\section*{Where is the unitary peak of a series double dot once exchange is counted?}

Two dots in an InAs nanowire are connected in series: left lead, left dot, right dot, right lead. Each dot holds one electron, and the exchange between the two spins is $J=$ 0.2 meV. I know that the conductance at $T=0$ can be written with an even and an odd phase shift, and that slave-boson theory without exchange puts the unitary peak at $t=\Gamma$. How do both statements follow, what does $J=4t^2/U$ do to the peak, and what becomes of the Jones--Varma point?

\section*{Answer}

In short: $G=(2e^2/h)\sin^2(\delta_e-\delta_o)$. Exchange adds to the hopping of the quasiparticles, so, where the crossover is smooth, the phase difference reaches $\pi/2$ at $t<\Gamma$. The derivation uses a mean-field theory with the following premises.

\subsection*{Premises and conventions}

\begin{itemize}
\item Each dot has one spin-degenerate orbital at energy $\epsilon_0<0$; the Fermi energy is zero. Tunnelling conserves spin, there is no magnetic field, and the device is symmetric under exchange of left and right.
\item Each dot couples to its own lead with amplitude $V$. The lead has a flat density of states $\nu$ per spin and a cutoff $D$. The half-width of the bare level is $\Gamma=\pi\nu V^2$.
\item The dots are joined by $-t\sum_\sigma(d^\dagger_{L\sigma}d_{R\sigma}+\mathrm{h.c.})$ with $t>0$. Double occupation of a dot costs $U\gg t$; there is no charging energy between the dots.
\item Double occupation is projected out. Of the terms of order $1/U$, the exchange between the dots is kept and those involving the leads are dropped.
\item $T=0$, and the Kondo limit is taken: the quasiparticle weight $b^2$ defined below tends to zero at fixed $t/\Gamma$ and fixed ratio of $J$ to the Kondo scale.
\end{itemize}

\subsection*{Step 1: conductance from two phase shifts}

By symmetry the scattering matrix at the Fermi energy is diagonal in the even and odd combinations of the leads, $(L\pm R)/\sqrt2$. Scattering is elastic there, so its eigenvalues are $e^{2i\delta_e}$ and $e^{2i\delta_o}$. Going back to the left and right leads,
\begin{equation}
S_{RL}=\tfrac12\left(e^{2i\delta_e}-e^{2i\delta_o}\right)
=i\,e^{i(\delta_e+\delta_o)}\sin(\delta_e-\delta_o).
\end{equation}
The Landauer formula with two spin directions gives
\begin{equation}
G=\frac{2e^2}{h}\sin^2(\delta_e-\delta_o).
\label{G}
\end{equation}

\subsection*{Step 2: exchange as a bond operator}

With one electron on each dot, hopping connects the spin singlet to the even combination of the two doubly occupied states, with matrix element $-2t$. The lower eigenvalue is
\begin{equation}
\tfrac12\left(U-\sqrt{U^2+16t^2}\right)=-\frac{4t^2}{U}+O(t^4/U^3).
\end{equation}
The triplet stays at zero, hence $J=4t^2/U$ to leading order, and the exchange term is $J(\mathbf S_L\cdot\mathbf S_R-\tfrac14)$.

Write $d_{i\sigma}\to b_i^\dagger f_{i\sigma}$ with the constraint $\sum_\sigma f^\dagger_{i\sigma}f_{i\sigma}+b_i^\dagger b_i=1$, and define $A=\sum_\sigma f^\dagger_{L\sigma}f_{R\sigma}$. Reordering the fermion operators gives
\begin{equation}
\mathbf S_L\cdot\mathbf S_R=\tfrac12\left(n_L-AA^\dagger\right)-\tfrac14 n_Ln_R .
\end{equation}
For $n_L=n_R=1$ the exchange term is therefore $-\tfrac J2AA^\dagger$.

\subsection*{Step 3: mean-field Hamiltonian}

Replace both bosons by the same real number $b$, and decouple the exchange in the bond channel with a real $\chi=\langle A\rangle$:
\begin{equation}
-\tfrac J2AA^\dagger\to-\tfrac{J\chi}{2}(A+A^\dagger)+\tfrac J2\chi^2 .
\end{equation}
I take $\chi\ge0$, the sign that the hopping $t$ produces at $J=0$. The quasiparticles then have
\begin{equation}
\tilde\Gamma=b^2\Gamma,\qquad \tilde t=b^2t+\tfrac12J\chi,
\label{ren}
\end{equation}
and a level $\tilde\epsilon=\epsilon_0+\lambda$, where $\lambda$ enforces the constraint on average. The even level lies at $\tilde\epsilon-\tilde t$, the odd one at $\tilde\epsilon+\tilde t$.

For a level $\epsilon_p$ of half-width $\tilde\Gamma$ the eigenvalue of the scattering matrix at the Fermi energy is
\begin{equation}
1-\frac{2i\tilde\Gamma}{-\epsilon_p+i\tilde\Gamma}
=\frac{\epsilon_p+i\tilde\Gamma}{\epsilon_p-i\tilde\Gamma},
\qquad \delta_p=\arg(\epsilon_p+i\tilde\Gamma).
\end{equation}
Integrating the Lorentzian up to the Fermi energy gives the occupation per spin $n_p=\delta_p/\pi$, which is the Friedel sum rule.

The constraint reads $n_e+n_o=1-b^2$. In the Kondo limit $\delta_e+\delta_o=\pi$, so the product $(\tilde\epsilon+i\tilde\Gamma)^2-\tilde t^{\,2}$ must be real. This requires $\tilde\epsilon=0$, and
\begin{equation}
\delta_{e}=\frac\pi2+\theta,\quad \delta_o=\frac\pi2-\theta,\quad
\tan\theta=\frac{\tilde t}{\tilde\Gamma},\quad
G=\frac{2e^2}{h}\sin^2 2\theta .
\label{theta}
\end{equation}

\subsection*{Step 4: no exchange}

For $J=0$ the factor $b^2$ cancels in $\tilde t/\tilde\Gamma$. With $\tau=t/\Gamma$,
\begin{equation}
\delta_e-\delta_o=2\arctan\tau,\qquad
G=\frac{2e^2}{h}\,\frac{4\tau^2}{(1+\tau^2)^2}.
\label{noJ}
\end{equation}
The peak is at $\tau=1$, whatever the Kondo scale.

\subsection*{Step 5: the energy and its stationary points}

With exchange, $b^2$ no longer cancels and has to be found. A level $\epsilon$ of half-width $\Delta$ adds $\delta(\omega)/\pi$ states below $\omega$, with $\delta(\omega)=\arg(\epsilon-\omega+i\Delta)$. Its grand potential at $T=0$ is minus the integral of this number. With $z=\epsilon+i\Delta$ and $D\gg|z|$,
\begin{equation}
-\frac1\pi\int_{-D}^{0}\delta(\omega)\,d\omega
=\frac1\pi\,\mathrm{Im}\left[z\ln\frac zD-z\right].
\label{sea}
\end{equation}
This equation also fixes the convention for $D$. Adding both spins, both parities and the constants,
\begin{equation}
E=\frac2\pi\sum_{p=e,o}\mathrm{Im}\left[z_p\ln\frac{z_p}{D}-z_p\right]
+2(\tilde\epsilon-\epsilon_0)(b^2-1)+\frac J2\chi^2,
\label{E}
\end{equation}
with $z_{e,o}=\tilde\epsilon\mp\tilde t+i\tilde\Gamma$. The derivative with respect to $\tilde\epsilon$ returns the constraint.

The derivative with respect to $\chi$ gives $\chi=n_e-n_o=2\theta/\pi$, so that
\begin{equation}
\tilde t=\tau\tilde\Gamma+\frac{J\theta}{\pi}.
\label{hop}
\end{equation}

The derivative with respect to $b^2$, at $\tilde\epsilon=0$ and with $r=\sqrt{\tilde\Gamma^2+\tilde t^{\,2}}$, gives
\begin{equation}
\frac{4\Gamma}{\pi}\ln\frac rD-\frac{4t\theta}{\pi}-2\epsilon_0=0 .
\end{equation}
Hence
\begin{equation}
r=T_K\,e^{\tau\theta},\qquad
T_K=D\,e^{-\pi|\epsilon_0|/(2\Gamma)} ,
\label{r}
\end{equation}
where $T_K$, an energy, is the Kondo scale of one dot with its lead. Since $\tilde\Gamma=r\cos\theta$ and $\tilde t=r\sin\theta$, equation \eqref{hop} becomes
\begin{equation}
\boxed{\;\frac{J}{T_K}=\frac{\pi\,(\sin\theta-\tau\cos\theta)\,e^{\tau\theta}}{\theta}\;}
\label{main}
\end{equation}
Together with $G=(2e^2/h)\sin^22\theta$ this gives the conductance in parametric form. At $J=0$ it starts from $\theta=\arctan\tau$, in agreement with \eqref{noJ}. At $\theta\to\pi/2$ it ends at
\begin{equation}
J_{\rm end}=2T_K\,e^{\pi\tau/2},
\end{equation}
where $\tilde\Gamma\to0$ and $G\to0$.

There is one more stationary point, $b=0$ with $\chi=1$: the two spins form a singlet decoupled from the leads, and $G=0$. Inserting the stationary conditions into \eqref{E},
\begin{equation}
E-2\epsilon_0=-\frac4\pi\tilde\Gamma-\frac{2J\theta^2}{\pi^2},
\qquad
E_{\rm singlet}-2\epsilon_0=-\frac J2 .
\label{en}
\end{equation}

\subsection*{Step 6: the Jones--Varma point at $t=0$}

Set $t=0$ and treat $J$ as independent. Equation \eqref{hop} now also admits $\theta=0$, with energy $-4T_K/\pi$ relative to $2\epsilon_0$. The solutions \eqref{main} with $0<\theta<\pi/2$ have the energy
\begin{equation}
-\frac{T_K}{\pi}\left(4\cos\theta+2\theta\sin\theta\right).
\end{equation}
The bracket has the derivative $2(\theta\cos\theta-\sin\theta)<0$, so it is smaller than 4, and these solutions lie above the one with $\theta=0$. The lowest state therefore switches from $\theta=0$ to the singlet at
\begin{equation}
J=\frac{8}{\pi}\,T_K .
\end{equation}
The phase difference $2\theta$ jumps from $0$ to $\pi$. This jump is the mean-field form of the Jones--Varma point. The conductance vanishes on both sides, and the unitary value $2\theta=\pi/2$ is skipped.

\subsection*{Step 7: charge transfer rounds the jump}

For $t>0$ ask whether $J$ rises steadily with $\theta$ in \eqref{main}. Put $\alpha=\arctan\tau$ and take $\alpha<\theta<\pi/2$. Then
\begin{equation}
\frac{d\ln J}{d\theta}=\frac{\cos(\theta-2\alpha)}{\cos\alpha\,\sin(\theta-\alpha)}-\frac1\theta .
\end{equation}
Both $\cos(\theta-2\alpha)$ and $\sin(\theta-\alpha)$ are positive, so the sign is that of
\begin{equation}
g(\theta)=\theta-\cos^2\!\alpha\,\tan(\theta-2\alpha)-\sin\alpha\cos\alpha .
\end{equation}
Its derivative, $1-\cos^2\alpha/\cos^2(\theta-2\alpha)$, is positive for $\theta<3\alpha$ and negative beyond. Thus $g$ has its smallest value at an end of the interval. The end values are
\begin{equation}
g(\alpha)=\alpha>0,\qquad g(\pi/2)=\frac\pi2-\frac1{2\tau}.
\end{equation}
So $J$ increases throughout if and only if
\begin{equation}
\tau\ge\frac1\pi .
\label{round}
\end{equation}
Each $J$ between $0$ and $J_{\rm end}$ then belongs to one $\theta$, and the phase difference moves continuously from $2\arctan\tau$ to $\pi$.

This solution is also below the singlet. Along it, at fixed $t$, the energy \eqref{en} obeys $dE/dJ=-2\theta^2/\pi^2$, while the singlet has the steeper slope $-\tfrac12$. The two energies meet at $J_{\rm end}$, so for $J<J_{\rm end}$ the solution with $\tilde\Gamma>0$ is the lower one.

\subsection*{Step 8: where the peak goes}

The conductance is unitary at $\theta=\pi/4$. Equation \eqref{main} gives
\begin{equation}
\frac{J_*}{T_K}=2\sqrt2\,(1-\tau)\,e^{\pi\tau/4}.
\label{peak}
\end{equation}
For $1/\pi\le\tau<1$ the peak lies on the smooth branch. At $\tau=1$ it needs no exchange, as in Step 4; for smaller $\tau$ in this range it needs the exchange $J_*>0$ given by \eqref{peak}.

If $t$ is varied at fixed $U$, $\Gamma$ and $T_K$, then $J=4\Gamma^2\tau^2/U$, and the condition $\theta=\pi/4$ reads
\begin{equation}
\frac{4\Gamma^2\tau^2}{U\,T_K}=2\sqrt2\,(1-\tau)\,e^{\pi\tau/4}.
\label{tpeak}
\end{equation}
On $0<\tau<1$ the left side rises from zero and the right side falls to zero, so there is one root, and it lies below $\tau=1$. If the root has $\tau\ge1/\pi$, it lies on the smooth branch and is the unitary peak.

\subsection*{Numbers for $J=$ 0.2 meV}

The nanowire is treated as a model double dot. Besides the given $J$, I assume $U=$ 10 meV, $\Gamma=$ 1.5 meV and $T_K=$ 0.08 meV; this $T_K$ stands for the choice of $D$ and $\epsilon_0$.

\begin{enumerate}
\item From $J=4t^2/U$, $t=\tfrac12\sqrt{JU}=$ 0.707 meV and $\tau=$ 0.471. This exceeds $1/\pi$, so the crossover is smooth.
\item Without the exchange term, \eqref{noJ} gives $G=$ 0.595 in units of $2e^2/h$.
\item With it, $J/T_K=$ 2.50, below $J_{\rm end}/T_K=$ 4.19. The root of \eqref{main} is $\theta=$ 0.869, so $\delta_e-\delta_o=$ 0.553 $\pi$.
\item The conductance becomes $G=$ 0.973 in units of $2e^2/h$.
\item The quasiparticle weight is $b^2=\tilde\Gamma/\Gamma=$ 0.052, small compared with one, as the Kondo limit requires.
\item Varying $t$ at fixed $U$, $\Gamma$ and $T_K$, equation \eqref{tpeak} puts the unitary peak at $t=$ 0.667 meV, which is above $\Gamma/\pi$ and so on the smooth branch; there $J=$ 0.178 meV $=$ 2.23 $T_K$. Without exchange it would be at $t=\Gamma=$ 1.5 meV.
\end{enumerate}

In this model, then, the double dot with $J=$ 0.2 meV sits just past its unitary peak, with $G=$ 0.973 $\times\,2e^2/h$.

The plot below shows $G$ against $t$ with and without the exchange term, for $t>\Gamma/\pi$ and with $U=$ 10 meV, $\Gamma=$ 1.5 meV and $T_K=$ 0.08 meV held fixed; the vertical line marks the double dot with $J=$ 0.2 meV. Exchange moves the unitary peak well below $t=\Gamma$ and makes it narrower. At $t=\Gamma$, where the conductance without exchange is unitary, $J$ already exceeds $J_{\rm end}$, so the spins form the decoupled singlet and $G=0$.

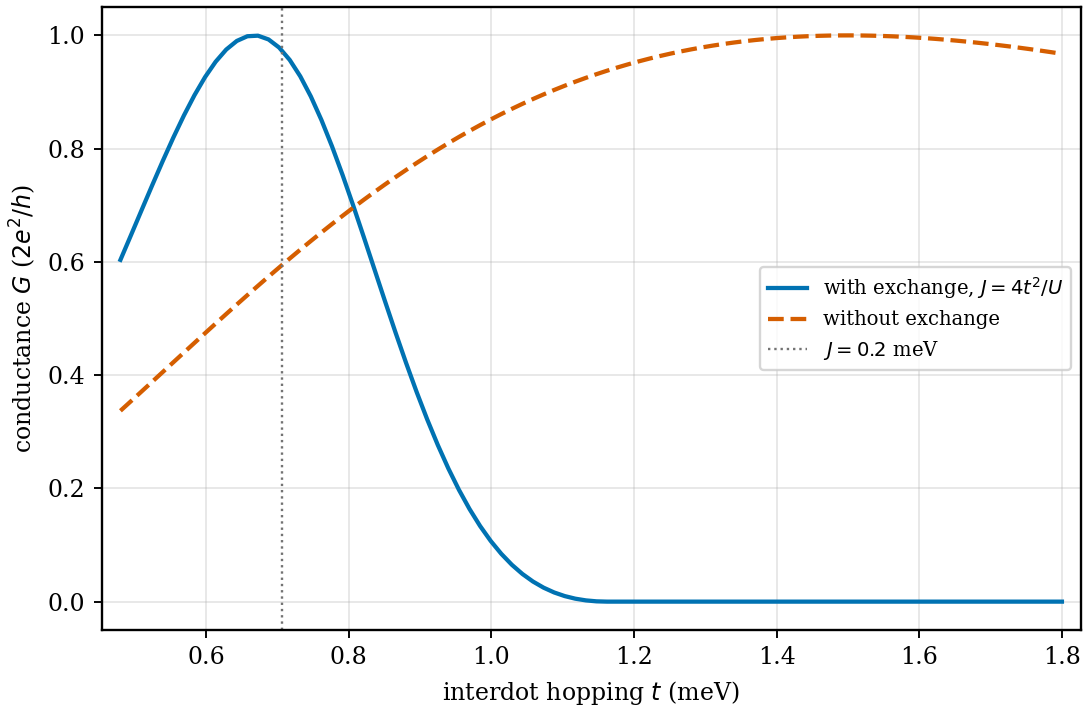

